\section*{Recovering a sputter response surface and a target offset from one central composite design}

\subsection*{Question}

I am studying the thickness non-uniformity of sputtered titanium films. The three factors are power $P$, argon pressure $p$ and target--substrate spacing $L$, in coded form
\begin{equation}
x_1=\frac{P-P_0}{\Delta P},\qquad x_2=\frac{p-p_0}{\Delta p},\qquad x_3=\frac{L-L_0}{\Delta L}.
\end{equation}
The centre is $P_0=2000$ W, $p_0=0.5$ Pa, $L_0=60$ mm, and the steps are $\Delta P=400$ W, $\Delta p=0.1$ Pa, $\Delta L=8$ mm.

The study needs two titanium targets. Target A serves the eight corner runs and two centre runs; target B serves six axial runs at $x_i=\pm2$ and four centre runs. The response $y$ is the standard deviation of film thickness over the wafer divided by its mean, in percent. The readings are made up for this exercise and rounded to steps of 0.01.

\begin{center}
\begin{tabular}{rrrr|rrrr}
\multicolumn{4}{c|}{Target A} & \multicolumn{4}{c}{Target B}\\
$x_1$ & $x_2$ & $x_3$ & $y$ & $x_1$ & $x_2$ & $x_3$ & $y$\\ \hline
$-1$ & $-1$ & $-1$ & 3.00 & $-2$ & 0 & 0 & 2.90\\
$1$ & $-1$ & $-1$ & 2.73 & $2$ & 0 & 0 & 2.59\\
$-1$ & $1$ & $-1$ & 3.20 & 0 & $-2$ & 0 & 2.74\\
$1$ & $1$ & $-1$ & 3.09 & 0 & $2$ & 0 & 3.61\\
$-1$ & $-1$ & $1$ & 2.04 & 0 & 0 & $-2$ & 4.38\\
$1$ & $-1$ & $1$ & 1.71 & 0 & 0 & $2$ & 2.69\\
$-1$ & $1$ & $1$ & 2.58 & 0 & 0 & 0 & 2.20\\
$1$ & $1$ & $1$ & 2.47 & 0 & 0 & 0 & 2.12\\
0 & 0 & 0 & 1.81 & 0 & 0 & 0 & 2.17\\
0 & 0 & 0 & 1.88 & 0 & 0 & 0 & 2.09
\end{tabular}
\end{center}

Can I separate the target offset from the quadratic surface? What are the surface coefficients, the noise and the setting of least non-uniformity, and how do errors in the readings reach them?

\subsection*{Answer}

\textbf{Model and axial distance.} Take a quadratic surface plus a constant offset between targets:
\begin{equation}
y_u=\beta_0+\sum_i\beta_i x_{iu}+\sum_i\beta_{ii}x_{iu}^2+\sum_{i<j}\beta_{ij}x_{iu}x_{ju}+\delta z_u+\varepsilon_u .
\end{equation}
The errors $\varepsilon_u$ are independent, with mean zero and the same variance $\sigma^2$ on both targets.

For a general design with $k$ factors, let block A hold $F$ factorial and $n_f$ centre runs, and block B hold $2k$ axial and $n_a$ centre runs. Write $n_A=F+n_f$, $n_B=2k+n_a$ and $N=n_A+n_B$. Set $z=-n_B/N$ in block A and $z=n_A/N$ in block B. Then $\sum_u z_u=0$, and $\delta$ is the response on B minus that on A at equal settings.

Let the factorial part be a two-level design with $\sum x_i=0$ and $\sum x_ix_j=0$ for $i\ne j$. The axial part has both properties too, so $z$ is orthogonal to the linear and product columns. For the squares,
\begin{equation}
\sum_u z_u x_{iu}^2=\frac{2\alpha^2 n_A-F n_B}{N}.
\end{equation}
This vanishes precisely when
\begin{equation}
\alpha^2=\frac{F(2k+n_a)}{2(F+n_f)} .
\end{equation}
Your design has $F=8$, $k=3$, $n_f=2$, $n_a=4$, hence $\alpha^2=8\cdot10/(2\cdot10)=4$. Your axial distance of 2 therefore meets the condition. The normal equations split into one equation for $\delta$ and a separate set for the surface.

\textbf{Solving for the parameters.} Here $z=\mp\frac12$ on A and B, so $\sum z_u^2=5$ and
\begin{equation}
\hat\delta=\bar y_B-\bar y_A .
\end{equation}
Every sum over the runs with an odd power of some coordinate vanishes. The remaining sums are $\sum x_i^2=16$, $\sum x_i^4=40$ and $\sum x_i^2x_j^2=8$ for $i\neq j$. Therefore
\begin{equation}
\hat\beta_i=\frac1{16}\sum_u x_{iu}y_u,\qquad
\hat\beta_{ij}=\frac18\sum_u x_{iu}x_{ju}y_u .
\end{equation}
Define $S=\sum_u y_u$, $Q_i=\sum_u x_{iu}^2y_u$ and $Q=\sum_iQ_i$. The constant and the curvatures obey
\begin{equation}
20\hat\beta_0+16\sum_j\hat\beta_{jj}=S,\qquad
16\hat\beta_0+32\hat\beta_{ii}+8\sum_j\hat\beta_{jj}=Q_i .
\end{equation}
Summing the second equation over $i$ gives $48\hat\beta_0+56\sum_j\hat\beta_{jj}=Q$. Elimination then yields
\begin{equation}
\hat\beta_0=\frac{7S-2Q}{44},\qquad
\hat\beta_{ii}=\frac1{32}\left(Q_i+\frac{3}{11}Q-\frac{16}{11}S\right).
\end{equation}

\textbf{The noise.} The fit has 11 parameters for 20 readings. The residual sum of squares $R$ has expectation $(20-11)\sigma^2$, so
\begin{equation}
\hat\sigma^2=\frac{R}{9},\qquad \hat\sigma=0.0411.
\end{equation}
If the errors are Gaussian, $\hat\sigma^2$ has relative standard deviation $\sqrt{2/9}$, or 47 percent.

The repeated centre runs test the model. Their squared deviations from the centre mean of their own target sum to $R_c$, with $1+3=4$ degrees of freedom. The other 5 degrees of freedom belong to $R-R_c$. If the model holds, $R_c/4$ and $(R-R_c)/5$ both have expectation $\sigma^2$. Here
\begin{equation}
\frac{(R-R_c)/5}{R_c/4}=0.45.
\end{equation}
The ratio is below one, so the misfit of the surface does not exceed the scatter of repeated runs.

\textbf{From reading errors to coefficient errors.} Each estimate is linear in the readings, $\hat\theta=\sum_u c_uy_u$. Independent noise and rounding then act differently:
\begin{equation}
\mathrm{Var}\,\hat\theta=\sigma^2\sum_u c_u^2,\qquad
|\Delta\hat\theta|_{\mathrm{rounding}}\le h\sum_u|c_u| ,
\end{equation}
where $h=0.005$ is half a rounding step. The first expression gives
\begin{equation}
\begin{aligned}
\mathrm{Var}\,\hat\beta_0&=\frac{7}{44}\sigma^2, &
\mathrm{Var}\,\hat\beta_i&=\frac{\sigma^2}{16}, &
\mathrm{Var}\,\hat\beta_{ij}&=\frac{\sigma^2}{8},\\
\mathrm{Var}\,\hat\beta_{ii}&=\frac{7}{176}\sigma^2, &
\mathrm{Var}\,\hat\delta&=\frac{\sigma^2}{5}.
\end{aligned}
\end{equation}
The curvature estimates are also correlated. The covariance matrix is $\sigma^2$ times the inverse normal matrix, whose elements are the factors of $S$ and $Q_i$ in the solution. For $i\ne j$ this gives
\begin{equation}
\mathrm{Cov}(\hat\beta_{ii},\hat\beta_{jj})=\frac{1}{32}\cdot\frac{3}{11}\,\sigma^2 .
\end{equation}

For rounding, the sums $\sum|c_u|$ are $14/11$ for $\hat\beta_0$, $3/4$ for $\hat\beta_i$, $7/11$ for $\hat\beta_{ii}$, 1 for $\hat\beta_{ij}$ and 2 for $\hat\delta$. With $\hat\sigma$ in place of $\sigma$, the results in percent non-uniformity are as follows.

\begin{center}
\begin{tabular}{lrrr}
Parameter & Estimate & Standard error & Rounding bound\\ \hline
$\beta_0$ & $1.9955$ & 0.0164 & 0.00636\\
$\beta_1$ & $-0.0900$ & 0.0103 & 0.00375\\
$\beta_2$ & $0.2250$ & 0.0103 & 0.00375\\
$\beta_3$ & $-0.4125$ & 0.0103 & 0.00375\\
$\beta_{11}$ & $0.1502$ & 0.0082 & 0.00318\\
$\beta_{22}$ & $0.2577$ & 0.0082 & 0.00318\\
$\beta_{33}$ & $0.3477$ & 0.0082 & 0.00318\\
$\beta_{12}$ & $0.0475$ & 0.0145 & 0.00500\\
$\beta_{13}$ & $-0.0075$ & 0.0145 & 0.00500\\
$\beta_{23}$ & $0.0925$ & 0.0145 & 0.00500\\
$\delta$ & $0.2980$ & 0.0184 & 0.01000
\end{tabular}
\end{center}

The offset is 16 times its standard error, with target B giving the larger non-uniformity. The estimate of $\beta_{13}$ is smaller in magnitude than its standard error.

\textbf{What the blocking condition buys.} Suppose you drop $\delta z_u$ from the fit. Orthogonality leaves every surface coefficient unchanged, but the offset enters the residuals:
\begin{equation}
R'=R+5\hat\delta^2 .
\end{equation}
With 10 residual degrees of freedom, the apparent noise becomes $\sqrt{R'/10}=0.2143$. This is 5.2 times $\hat\sigma$, and the calculated standard errors of the surface coefficients grow by the same factor. Keep the target term.

\textbf{The best setting.} Collect the linear coefficients in the vector $\hat{\mathbf b}$. Let $\hat{\mathsf B}$ be the symmetric matrix with diagonal elements $\hat\beta_{ii}$ and off-diagonal elements $\hat\beta_{ij}/2$. The gradient of the fitted surface is $\hat{\mathbf b}+2\hat{\mathsf B}\mathbf x$, and it vanishes at
\begin{equation}
\hat{\mathbf x}_s=-\frac12\hat{\mathsf B}^{-1}\hat{\mathbf b}
=\bigl(0.411,\;-0.596,\;0.677\bigr).
\end{equation}
The smallest eigenvalue of $\hat{\mathsf B}$ is $0.144$. It is positive, so the point is a minimum of the fitted surface, and it lies inside the cube of corner runs. The offset is constant in $\mathbf x$, so the model gives the same best setting for both targets.

Because the gradient vanishes at $\hat{\mathbf x}_s$, changing one coordinate alone raises the fitted response by $\hat\beta_{ii}(x_i-\hat x_{s,i})^2$. The figure shows this rise above the minimum for each factor, with the other two coordinates held at their values in $\hat{\mathbf x}_s$. The curve for power is the flattest and that for spacing the steepest, so an equal coded departure from the best setting costs least in power and most in spacing.

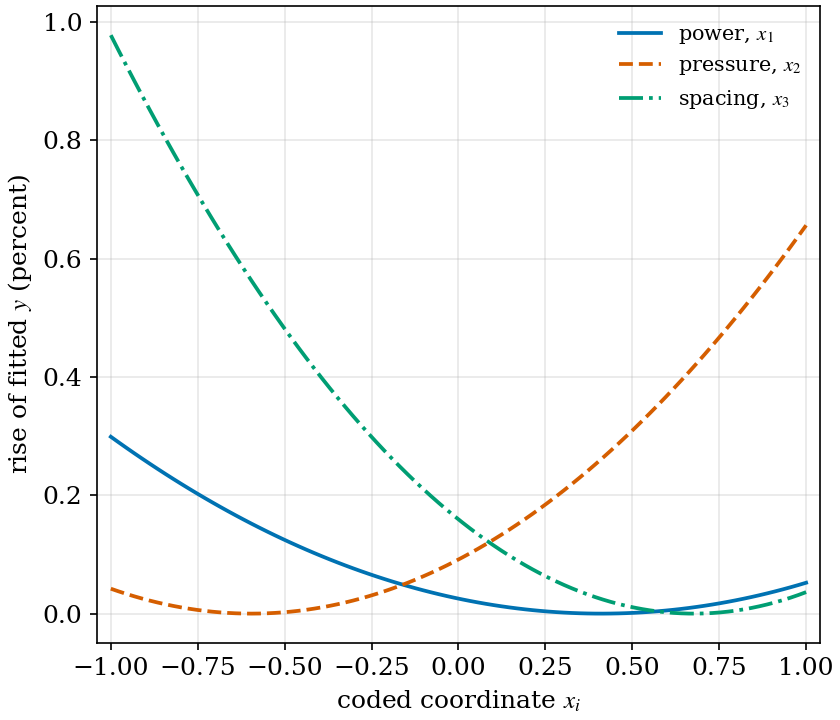

Now let $\boldsymbol\xi$ be the true stationary point, and let $\hat{\mathbf g}=\hat{\mathbf b}+2\hat{\mathsf B}\boldsymbol\xi$ be the estimated gradient there. Subtracting $\hat{\mathbf b}+2\hat{\mathsf B}\hat{\mathbf x}_s=0$ gives
\begin{equation}
\hat{\mathbf x}_s-\boldsymbol\xi=-\frac12\hat{\mathsf B}^{-1}\hat{\mathbf g}.
\end{equation}
The expectation of $\hat{\mathbf g}$ is zero. To first order in the errors, $\hat{\mathsf B}$ may therefore be replaced by its true value $\mathsf B$, and
\begin{equation}
\mathrm{Cov}(\hat{\mathbf x}_s)=\frac{\sigma^2}{4}\mathsf B^{-1}\mathsf G\,\mathsf B^{-1},
\end{equation}
where $\sigma^2\mathsf G$ is the covariance matrix of $\hat{\mathbf g}$. Its components are
\begin{equation}
\hat g_i=\hat\beta_i+2\hat\beta_{ii}\xi_i+\sum_{j\ne i}\hat\beta_{ij}\xi_j .
\end{equation}
Inserting the coefficient variances and covariances gives
\begin{equation}
\begin{aligned}
G_{ii}&=\frac1{16}+\frac7{44}\xi_i^2+\frac18\sum_{j\ne i}\xi_j^2,\\
G_{ij}&=\left(\frac{3}{88}+\frac18\right)\xi_i\xi_j=\frac7{44}\xi_i\xi_j\qquad(i\ne j).
\end{aligned}
\end{equation}
In $G_{ij}$, the first part comes from the correlated curvatures and the second from the coefficient $\hat\beta_{ij}$ shared by both gradient components.

Putting in the estimates gives standard errors of 0.063, 0.040 and 0.030 for the three coded coordinates. Power has the largest of these, and the smallest curvature $\hat\beta_{ii}$. Undoing the coding multiplies each error by its step:
\begin{equation}
\begin{aligned}
P_s&=(2164\pm25)\ \mathrm{W},\\
p_s&=(0.440\pm0.004)\ \mathrm{Pa},\\
L_s&=(65.4\pm0.2)\ \mathrm{mm}.
\end{aligned}
\end{equation}
The ranges are one standard error from the run-to-run noise, under the quadratic model with a constant target offset.